# Tunnelling penalty of a valley with large transverse momentum

**The statement.** Let an electron tunnel through a uniform layer of thickness $d$ whose band is isotropic and parabolic with its minimum at the zone centre, and with decay constant $\kappa_0$ at zero transverse wavevector. If the transverse wavevector is conserved, a valley centred at transverse wavevector $\mathbf K$ has, relative to a zone-centre valley at the same energy, the exponential suppression factor

$$S=\exp\!\left[-2d\left(\sqrt{\kappa_0^2+K^2}-\kappa_0\right)\right]. \tag{1}$$

The ratio of the two transmission probabilities is $S$ multiplied by a prefactor that tends to a constant as the layer thickens.

### 1. At "a uniform layer": the premises

The $z$ axis is normal to the contact. A semiconductor fills $z<0$, the layer fills $0<z<d$, and a metal fills $z>d$. "Transverse" means parallel to the interfaces. Bold symbols are two-dimensional transverse vectors, such as $\mathbf r=(x,y)$, and the same letter in italics is the length of the vector. The time dependence is $e^{-iEt/\hbar}$, and $e$ as a charge is the positive elementary charge.

- **P1.** The electrons are independent and spin-degenerate. They move in a static potential, so their energy $E$ is conserved.
- **P2.** In the layer the Hamiltonian is $-\hbar^2\nabla^2/2m_b+U$, with a constant scalar mass $m_b$ and a constant band edge $U$. The barrier height $\Phi=U-E$ is positive.
- **P3.** The whole structure, including both interfaces, is invariant under a two-dimensional lattice of translations $\mathbf R$.
- **P4.** The semiconductor has parabolic valleys with a common minimum $E_c$ and principal axes along $x$, $y$ and $z$. Its bands are flat up to the interface. The metal has one isotropic parabolic band of mass $m_M$, whose wavenumber $k_M$ at energy $E$ exceeds every transverse wavenumber considered.
- **P5.** Each valley is matched to the layer separately, through one transverse plane wave. At each interface the $z$-dependent amplitude $\phi$ is continuous, and so is $\phi'/m$, where $m$ is the local mass along $z$.

Premises P1 to P3 fix the decay constants in the layer. Premises P4 and P5 define a model of the electrodes, which fixes the prefactor.

### 2. At "conserved": what the electron keeps

By P3 the Hamiltonian commutes with each lattice translation, so it does not connect states with different translation eigenvalues. An incident Bloch wave of transverse wavevector $\mathbf k$ has the eigenvalues $e^{i\mathbf k\cdot\mathbf R}$. Its reflected, decaying and transmitted parts therefore have the same eigenvalues, and at every $z$

$$\psi(\mathbf r+\mathbf R,z)=e^{i\mathbf k\cdot\mathbf R}\,\psi(\mathbf r,z).$$

It follows that $e^{-i\mathbf k\cdot\mathbf r}\psi$ is periodic in the plane and has a Fourier series. Hence

$$\psi(\mathbf r,z)=\sum_{\mathbf G}\phi_{\mathbf G}(z)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r}, \tag{2}$$

where the reciprocal vectors $\mathbf G$ are defined by $e^{i\mathbf G\cdot\mathbf R}=1$ for all $\mathbf R$. Conservation of transverse momentum thus means conservation of $\mathbf k$ up to a vector $\mathbf G$. The wavevectors $\mathbf k+\mathbf G$ will be called the images of $\mathbf k$.

### 3. At "decay constant": where the square root comes from

Insert (2) into the Schrödinger equation of the layer. The potential is constant there, and different transverse plane waves are orthogonal, so each Fourier component obeys its own equation. For a component with transverse wavevector $\mathbf k$, the transverse part of the Laplacian gives $-k^2$, and

$$-\frac{\hbar^2}{2m_b}\phi''+\frac{\hbar^2k^2}{2m_b}\phi+U\phi=E\phi .$$

Multiplying by $2m_b/\hbar^2$ and collecting terms gives

$$\phi''=\kappa^2\phi,\qquad \kappa(k)=\sqrt{\kappa_0^2+k^2},\qquad \kappa_0=\frac{\sqrt{2m_b\Phi}}{\hbar}. \tag{3}$$

The solutions are $e^{\pm\kappa z}$. The plus sign under the root follows from energy conservation: the transverse kinetic energy is positive, so the normal term $-\hbar^2\kappa^2/2m_b$ has to be more negative to keep the total at $E$.

Two parts of P2 enter this step. For a layer with normal mass $m_\perp$, in-plane mass $m_\parallel$ and a band minimum at transverse wavevector $\mathbf K_b$, the same energy balance would read $\hbar^2\kappa^2/2m_\perp=\Phi+\hbar^2|\mathbf k-\mathbf K_b|^2/2m_\parallel$, or

$$\kappa^2=\frac{2m_\perp\Phi}{\hbar^2}+\frac{m_\perp}{m_\parallel}\,|\mathbf k-\mathbf K_b|^2 .$$

Isotropy sets the mass ratio to one, and a band minimum at the zone centre sets $\mathbf K_b=0$. Together they return (3).

### 4. At "centred at K": why the offset of the valley counts

Let $\mathbf K$ be the projection of a valley minimum on the interface plane. Let $\mathbf q$ and $p$ be the transverse and normal wavevectors measured from that minimum. By P4,

$$E=E_c+\frac{\hbar^2q_x^2}{2m_x}+\frac{\hbar^2q_y^2}{2m_y}+\frac{\hbar^2p^2}{2m_z}. \tag{4}$$

The vector $\mathbf K$ does not appear in this energy, but it does appear in the wavefunction. The state is the Bloch function of the minimum multiplied by an envelope. Under a translation $\mathbf R$ the first factor acquires the phase $e^{i\mathbf K\cdot\mathbf R}$ and the second the phase $e^{i\mathbf q\cdot\mathbf R}$. The conserved wavevector of comment 2 is therefore

$$\mathbf k=\mathbf K+\mathbf q,$$

and this sum is what enters (3). A state with $\mathbf q=0$ has no transverse kinetic energy in the semiconductor, yet in the layer it has

$$E_K=\frac{\hbar^2K^2}{2m_b}.$$

Its decay constant is

$$\kappa_K=\sqrt{\kappa_0^2+K^2}=\frac{\sqrt{2m_b(\Phi+E_K)}}{\hbar}. \tag{5}$$

The state decays as a zone-centre state would under a barrier raised by $E_K$. The mass in $E_K$ is that of the layer, and the valley masses do not enter $\kappa_K$.

### 5. At "K" again: which image is meant

By (3), $\kappa$ increases with the length of the transverse wavevector. Of the components in (2) that have nonzero amplitude, the one with the shortest wavevector therefore decays most slowly. We adopt the convention that $\mathbf K$ is the shortest image of the valley centre, and we take the single plane wave of P5 to be $\mathbf K+\mathbf q$.

To apply this to the (100) face, define a six-valley model. The lattice is face-centred cubic with cube edge $a$, and $x$, $y$, $z$ lie along the cube axes. The valley minima lie on these axes at $\pm\xi\,(2\pi/a)$, with $0<\xi<1$. Each valley has mass $m_l$ along its own axis and $m_t$ across it. The two valleys on the $z$ axis project onto $\mathbf K=0$ and will be called *central*. The other four, the *side* valleys, project onto $(2\pi/a)(\pm\xi,0)$ and $(2\pi/a)(0,\pm\xi)$.

The translations in the interface plane are generated by $(a/2)(1,1)$ and $(a/2)(1,-1)$. The condition $e^{i\mathbf G\cdot\mathbf R}=1$ then gives $\mathbf G=(2\pi/a)(n_1,n_2)$, with integers whose sum $n_1+n_2$ is even. For $\mathbf K=(2\pi/a)(\xi,0)$,

$$|\mathbf K+\mathbf G|^2-K^2=\left(\frac{2\pi}{a}\right)^2\left(n_1^2+n_2^2+2\xi n_1\right).$$

There are three cases for $\mathbf G\neq0$:

- For $n_1\ge0$ the last bracket is at least $2$.
- For $n_1=-1$ the integer $n_2$ is odd, and the bracket is at least $2-2\xi$.
- For $n_1\le-2$ it is at least $|n_1|(|n_1|-2\xi)\ge4-4\xi$.

All three bounds are positive. The shortest and the next shortest images therefore have the lengths

$$K=\frac{2\pi}{a}\,\xi,\qquad K_1=\frac{2\pi}{a}\sqrt{(1-\xi)^2+1}. \tag{6}$$

The value of $K$ depends on the lattice named in P3. If an interface superstructure doubles the period along $(1,1)$, then $(2\pi/a)(-\tfrac12,-\tfrac12)$ becomes a reciprocal vector. It produces an image of squared length $(2\pi/a)^2(\xi^2-\xi+\tfrac12)$, which is less than $K^2$ when $\xi>\tfrac12$. In what follows the interfaces keep the undoubled lattice.

### 6. At "transmission probability": the matching written out

Fix $E$ and $\mathbf k$. The normal wavenumber in the semiconductor is the positive root $p$ of (4), and in the metal it is $p_M=\sqrt{k_M^2-k^2}$. Define three positive quantities with the dimension of velocity:

$$u=\frac{\hbar p}{m_z},\qquad v=\frac{\hbar p_M}{m_M},\qquad w=\frac{\hbar\kappa}{m_b}.$$

For a wave incident from the semiconductor, with reflection amplitude $b$ and transmission amplitude $t$,

$$\phi=e^{ipz}+b\,e^{-ipz}\quad(z<0),\qquad \phi=t\,e^{ip_M(z-d)}\quad(z>d).$$

Put $\chi=\hbar\phi'/m$. By P5 both $\phi$ and $\chi$ are continuous, so the boundary values for the layer are

$$\phi(0)=1+b,\quad \chi(0)=iu(1-b),\quad \phi(d)=t,\quad \chi(d)=ivt .$$

The solution of (3) that takes the required values at $z=d$ is

$$\phi(z)=t\left[\cosh\kappa(z-d)+i\frac{v}{w}\sinh\kappa(z-d)\right].$$

Evaluate this function and its derivative at $z=0$, and divide the equation for $\chi$ by $iu$:

$$1+b=t\left[\cosh\kappa d-i\frac vw\sinh\kappa d\right],$$

$$1-b=t\left[\frac vu\cosh\kappa d+i\frac wu\sinh\kappa d\right].$$

Adding the two equations removes $b$ and gives

$$t=\frac{2uw}{w(u+v)\cosh\kappa d+i(w^2-uv)\sinh\kappa d}.$$

The probability flux along $z$ is $\operatorname{Im}(\phi^*\chi)$, which P5 makes continuous. The incident flux is $u$ and the transmitted flux is $v|t|^2$, so the transmission probability is $T=v|t|^2/u$. To simplify $|t|^2$, use $\cosh^2\kappa d=1+\sinh^2\kappa d$ and the identity

$$w^2(u+v)^2+(w^2-uv)^2=(u^2+w^2)(v^2+w^2)\equiv P. \tag{7}$$

The result is

$$T=\frac{4uvw^2}{w^2(u+v)^2+P\sinh^2\kappa d}. \tag{8}$$

The condition $k<k_M$ of P4 is needed here. For $k>k_M$ the wave in the metal decays, $\chi$ is a real multiple of $\phi$, and the transmitted flux vanishes at any thickness.

### 7. At "exponential": separating the exponent from the rest

Put $\eta=e^{-2\kappa d}$, so that $\sinh^2\kappa d=(1-2\eta+\eta^2)/4\eta$. Multiplying the numerator and denominator of (8) by $4\eta/P$ gives

$$T=\frac{A\,e^{-2\kappa d}}{D},\qquad A=\frac{16uvw^2}{(u^2+w^2)(v^2+w^2)}, \tag{9}$$

with

$$D=1+2c\eta+\eta^2,\qquad c=\frac{2w^2(u+v)^2}{P}-1 .$$

The factor $A$ does not depend on $d$. By (7), $w^2(u+v)^2$ lies between $0$ and $P$, so $-1\le c\le1$. Consequently

$$(1-\eta)^2\le D\le(1+\eta)^2 . \tag{10}$$

All the thickness dependence of $T$ beyond the exponential is contained in $D$, and (10) confines it for any values of the masses and velocities.

### 8. At "relative to a zone-centre valley": the ratio

Compare the $\mathbf q=0$ states of two valleys at the same energy $E>E_c$, one at $\mathbf K$ and one at the zone centre. Label their quantities with the subscripts $K$ and $0$. Equal energy means equal $\Phi$, so the same $\kappa_0$ serves for both. Dividing (9) for one state by (9) for the other gives

$$\boxed{\;\frac{T_K}{T_0}=\frac{A_K}{A_0}\;C\;\exp\!\left[-2d\left(\sqrt{\kappa_0^2+K^2}-\kappa_0\right)\right]\;} \tag{11}$$

where $C=D_0/D_K$. The last factor is the $S$ of (1).

Since $\kappa_K\ge\kappa_0$, we have $\eta_K\le\eta_0$, so both $D_0$ and $D_K$ lie between $(1-\eta_0)^2$ and $(1+\eta_0)^2$. With $(1-\eta_0)/(1+\eta_0)=\tanh\kappa_0d$ this gives

$$\tanh^2\kappa_0d\le C\le\coth^2\kappa_0d,\qquad\text{hence}\qquad |C-1|\le\frac{1}{\sinh^2\kappa_0d}. \tag{12}$$

Thus $C$ tends to one as the layer thickens, while $A_K/A_0$ stays fixed. Taking the logarithm of (11) and dividing by $2d$,

$$-\lim_{d\to\infty}\frac{1}{2d}\ln\frac{T_K}{T_0}=\kappa_K-\kappa_0\equiv\Delta .$$

The electrode parameters have dropped out of this limit. Under P1 to P5, equation (11) holds at every thickness, and $S=e^{-2\Delta d}$ is its exponential part. The ratio $A_K/A_0$ depends on the valley masses and on the metal, and it need not be close to one.

### 9. At the square root: how strong the penalty can be

From $\kappa_K^2-\kappa_0^2=K^2$ follow two forms of the same relation:

$$\Delta=\frac{K^2}{\kappa_K+\kappa_0},\qquad \frac{K^2}{2\kappa_0}=\Delta+\frac{\Delta^2}{2\kappa_0}.$$

For $K\ll\kappa_0$ the first gives $\Delta\approx K^2/2\kappa_0$, which turns (1) into the Gaussian $S_G=\exp(-dK^2/\kappa_0)$. Multiplying the second by $2d$ and exponentiating gives the error of that replacement:

$$S=S_G\,\exp\!\left(\frac{d\,\Delta^2}{\kappa_0}\right). \tag{13}$$

The Gaussian overstates the suppression for every $K>0$. It approximates $S$ when $d\Delta^2/\kappa_0\ll1$.

The first form also shows that $\Delta<K$, because $\kappa_K+\kappa_0>K$. At fixed $K>0$,

$$\frac{\partial\Delta}{\partial\kappa_0}=\frac{\kappa_0}{\kappa_K}-1<0 .$$

Lowering the barrier therefore raises the exponential factors of both valleys but makes their ratio $S$ smaller. As $\kappa_0$ decreases to zero, $S$ approaches its lower bound $e^{-2Kd}$. At a fixed barrier, $S$ falls by a factor of ten for each added thickness

$$d_{10}=\frac{\ln10}{2\Delta}. \tag{14}$$

### 10. At "valley": from one state to the contact resistivity

A valley holds a range of $\mathbf q$, and its conductance is a sum over that range. One more premise is needed.

- **P6.** Both electrodes are reservoirs at zero temperature, and the bias $V$ between them tends to zero. The semiconductor is degenerate, with $\varepsilon=E_F-E_c>0$, where $E_F$ is the Fermi energy. The currents of the valleys add.

From here on $\Phi$ and $k_M$ are taken at $E=E_F$. Including spin, the number of states of one valley per unit volume in $d^2q\,dp$ is $2\,d^2q\,dp/(2\pi)^3$. Each moves towards the layer with velocity $u=\hbar^{-1}\partial E/\partial p$, so $u\,dp=dE/\hbar$. The incident flux per unit area is therefore $(2/h)\,dE\,d^2q/(2\pi)^2$.

At energies where both reservoirs are filled, the opposing currents cancel. What remains is a window of width $eV$ at $E_F$. Multiply the flux in this window by $eT$ and divide by $V$ to obtain the conductance per unit area of one valley:

$$g=\frac{2e^2}{h}\int\frac{d^2q}{(2\pi)^2}\;T(E_F,\mathbf K+\mathbf q). \tag{15}$$

The integral covers the pocket in which $p$ is real. By (4) this is an ellipse with semi-axes $Q_x=\sqrt{2m_x\varepsilon}/\hbar$ and $Q_y=\sqrt{2m_y\varepsilon}/\hbar$. Substitute $q_x=Q_xs\cos\theta$ and $q_y=Q_ys\sin\theta$. Then (4) gives $u=u_m\sqrt{1-s^2}$ with $u_m=\sqrt{2\varepsilon/m_z}$, and

$$g=\frac{2e^2}{h}\,\frac{Q_xQ_y}{4\pi^2}\int_0^1 s\,ds\int_0^{2\pi}d\theta\;T . \tag{16}$$

In the six-valley model the two central valleys have equal conductances $g_c$. The four side valleys have equal conductances $g_s$, because quarter turns about $z$ carry them into one another. The specific contact resistivity, defined as bias divided by current density, is then

$$\rho_c=\frac{1}{2g_c+4g_s}. \tag{17}$$

The electron density $N$ fixes $\varepsilon$. Each valley fills an ellipsoid of volume $\tfrac43\pi Q_lQ_t^2$, where $Q_{l,t}=\sqrt{2m_{l,t}\varepsilon}/\hbar$. Six valleys and two spin states give $N=2Q_lQ_t^2/\pi^2$, so

$$\varepsilon=\frac{\hbar^2}{2(m_lm_t^2)^{1/3}}\left(\frac{\pi^2N}{2}\right)^{2/3}. \tag{18}$$

### 11. At "centred": when the centre stands for the whole valley

By (3) the gradient of $\kappa$ with respect to $\mathbf k$ has length $k/\kappa<1$. Hence $|\kappa(|\mathbf K+\mathbf q|)-\kappa_K|\le q$. Across a pocket whose larger semi-axis is $Q$, the exponential in (9) differs from its central value by at most a factor $e^{2dQ}$. A sufficient condition for one exponential to describe the whole pocket is thus $2dQ\ll1$.

Take the limit of small pockets, $\varepsilon\to0$ at fixed $\Phi$ and $k_M$. Then $v$, $w$ and $\kappa$ tend to their values at the pocket centre, and $u$ tends to zero. To leading order $A=16uv/(v^2+w^2)$, so the variation of $T$ over the pocket is that of $u$. The integral needed in (16) is

$$\int_0^1s\,ds\int_0^{2\pi}d\theta\,\sqrt{1-s^2}=\frac{2\pi}{3}.$$

Using $Q_xQ_yu_m=(2\varepsilon)^{3/2}\hbar^{-2}\sqrt{m_xm_y/m_z}$, we obtain to leading order in $\varepsilon$

$$g=\frac{2e^2}{h}\,\frac{(2\varepsilon)^{3/2}}{6\pi\hbar^2}\sqrt{\frac{m_xm_y}{m_z}}\;\frac{16v}{v^2+w^2}\;\frac{e^{-2\kappa d}}{D}. \tag{19}$$

A central valley has $m_x=m_y=m_t$ and $m_z=m_l$, so its mass factor is $m_t/\sqrt{m_l}$. A side valley has $m_xm_y=m_lm_t$ and $m_z=m_t$, so its mass factor is $\sqrt{m_l}$. The side-to-central ratio of these factors is $m_l/m_t$.

Now let the metal and the layer have the same mass, $m_M=m_b$. The transverse wavevector then cancels from the sum

$$v^2+w^2=\frac{\hbar^2}{m_b^2}\left(k_M^2-k^2+\kappa_0^2+k^2\right)=\frac{\hbar^2}{m_b^2}\left(k_M^2+\kappa_0^2\right),$$

and the velocity factors in (19) leave the ratio $v_K/v_0=\sqrt{1-K^2/k_M^2}$. For small pockets the four side valleys and the two central ones therefore conduct in the ratio

$$\frac{4g_s}{2g_c}=2\,\frac{m_l}{m_t}\sqrt{1-\frac{K^2}{k_M^2}}\;C\,S . \tag{20}$$

The factor 2 counts the valleys. The mass ratio and the square root come from the electrode model P4 and P5, and $C$ obeys (12). The penalty $S$ of a single state carries over unchanged to the conductance.

### 12. In numbers: side valleys of n-Si (100) across a vacuum-like gap

Represent n-Si (100) by the six-valley model, with electron density $N=$ 10²⁰ cm$^{-3}$ and a gap of width $d=$ 0.5 nm. The gap is vacuum-like in the sense that $m_b$ is the free-electron mass $m_e$, and its barrier is rectangular by P2. The following parameters are assumed, so all the results below are the model's:

- cube edge $a=$ 0.54 nm and valley position $\xi=$ 0.85;
- valley masses $m_l/m_e=$ 0.9 and $m_t/m_e=$ 0.2;
- barrier height $\Phi=$ 4.0 eV above the Fermi level;
- a metal with $m_M=m_e$ and $k_M=$ 15 nm$^{-1}$.

**The exponent.** Equation (6) gives $K=$ 9.89 nm$^{-1}$, and (3) gives $\kappa_0=$ 10.25 nm$^{-1}$. The offset of a side valley raises its effective barrier by $E_K=$ 3.73 eV, so that $\kappa_K=$ 14.24 nm$^{-1}$ and $\Delta=$ 3.99 nm$^{-1}$. The penalty (1) is

$S=$ 0.0184,

a suppression by a factor of 54.3. By (14), each further 0.288 nm of gap costs another factor of ten.

Here $K/\kappa_0=$ 0.965. The Gaussian form would give $S_G=$ 0.00845, too small by the factor 2.18 of (13). The next image, at $K_1=$ 11.8 nm$^{-1}$, has no amplitude under P5; its exponential factor would be 0.256 times that of the shortest image.

The offset $K$ is varied in the figure, which compares the penalty $S$ with its Gaussian form $S_G$ and with the lower bound $e^{-2Kd}$ at fixed $d=$ 0.5 nm and $\Phi=$ 4.0 eV. The Gaussian follows $S$ for $K\ll\kappa_0$ and falls increasingly below it as $K$ grows. At the side valley, marked at $K=$ 9.89 nm$^{-1}$, the two have already separated, while $S$ remains far above the bound that it would approach for a vanishing barrier.

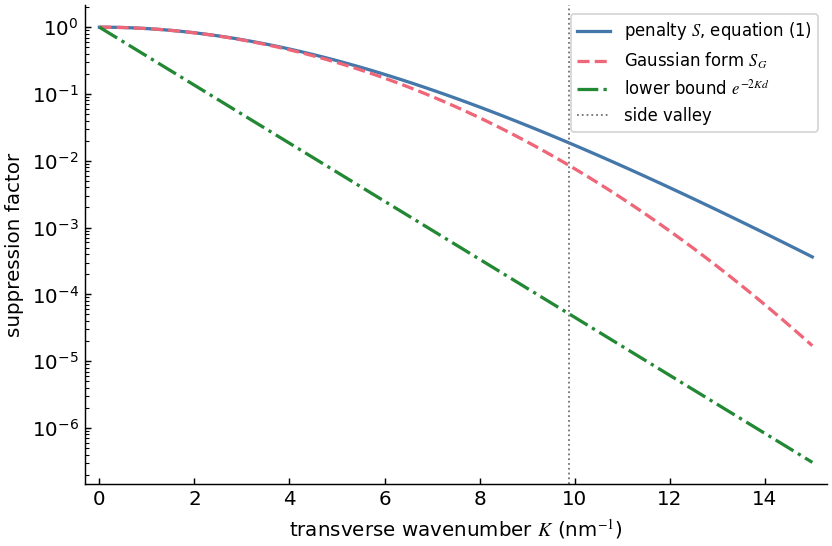

**The transmissions.** Equation (18) gives $\varepsilon=$ 72.1 meV, with $Q_l=$ 1.30 nm$^{-1}$ and $Q_t=$ 0.615 nm$^{-1}$. The largest transverse wavenumber in a side pocket is $K+Q_l=$ 11.2 nm$^{-1}$, which is below $k_M$ as P4 requires. At the pocket centres, (8) and (9) give:

| Quantity | Central valley | Side valley |
|---|---|---|
| Effective barrier (eV) | 4.0 | 7.73 |
| $e^{-2\kappa d}$ | 3.55 × 10⁻⁵ | 6.54 × 10⁻⁷ |
| Prefactor $A$ | 1.03 | 1.61 |
| Transmission $T$ | 3.67 × 10⁻⁵ | 1.05 × 10⁻⁶ |

The ratio $T_K/T_0=$ 0.0286 is the product of $S$, of $A_K/A_0=$ 1.55 and of $C$. By (12), $C$ differs from one by at most 1.4 × 10⁻⁴.

**The contact.** With $C=1$, the small-pocket formula (20) gives $4g_s/2g_c=$ 0.125, which is 6.77 times $S$. Since $2dQ_l=$ 1.30 exceeds one, the sufficient condition of comment 11 is not met, and we integrate (16) numerically with the full transmission (8). This gives $g_c=$ 5700 S cm$^{-2}$ and $g_s=$ 385 S cm$^{-2}$. The resulting ratio is $4g_s/2g_c=$ 0.135, which is 8.2 % above the small-pocket value. From (17),

$\rho_c=$ 7.72 × 10⁻⁵ Ω cm².

If the four side valleys were moved to $\mathbf K=0$ with their masses unchanged, the same integral would give 9.20 × 10⁻⁶ Ω cm², lower by a factor of 8.40, and they would carry 89.5 % of the current. At their offset $K$ they hold two thirds of the electrons and carry 11.9 % of the current.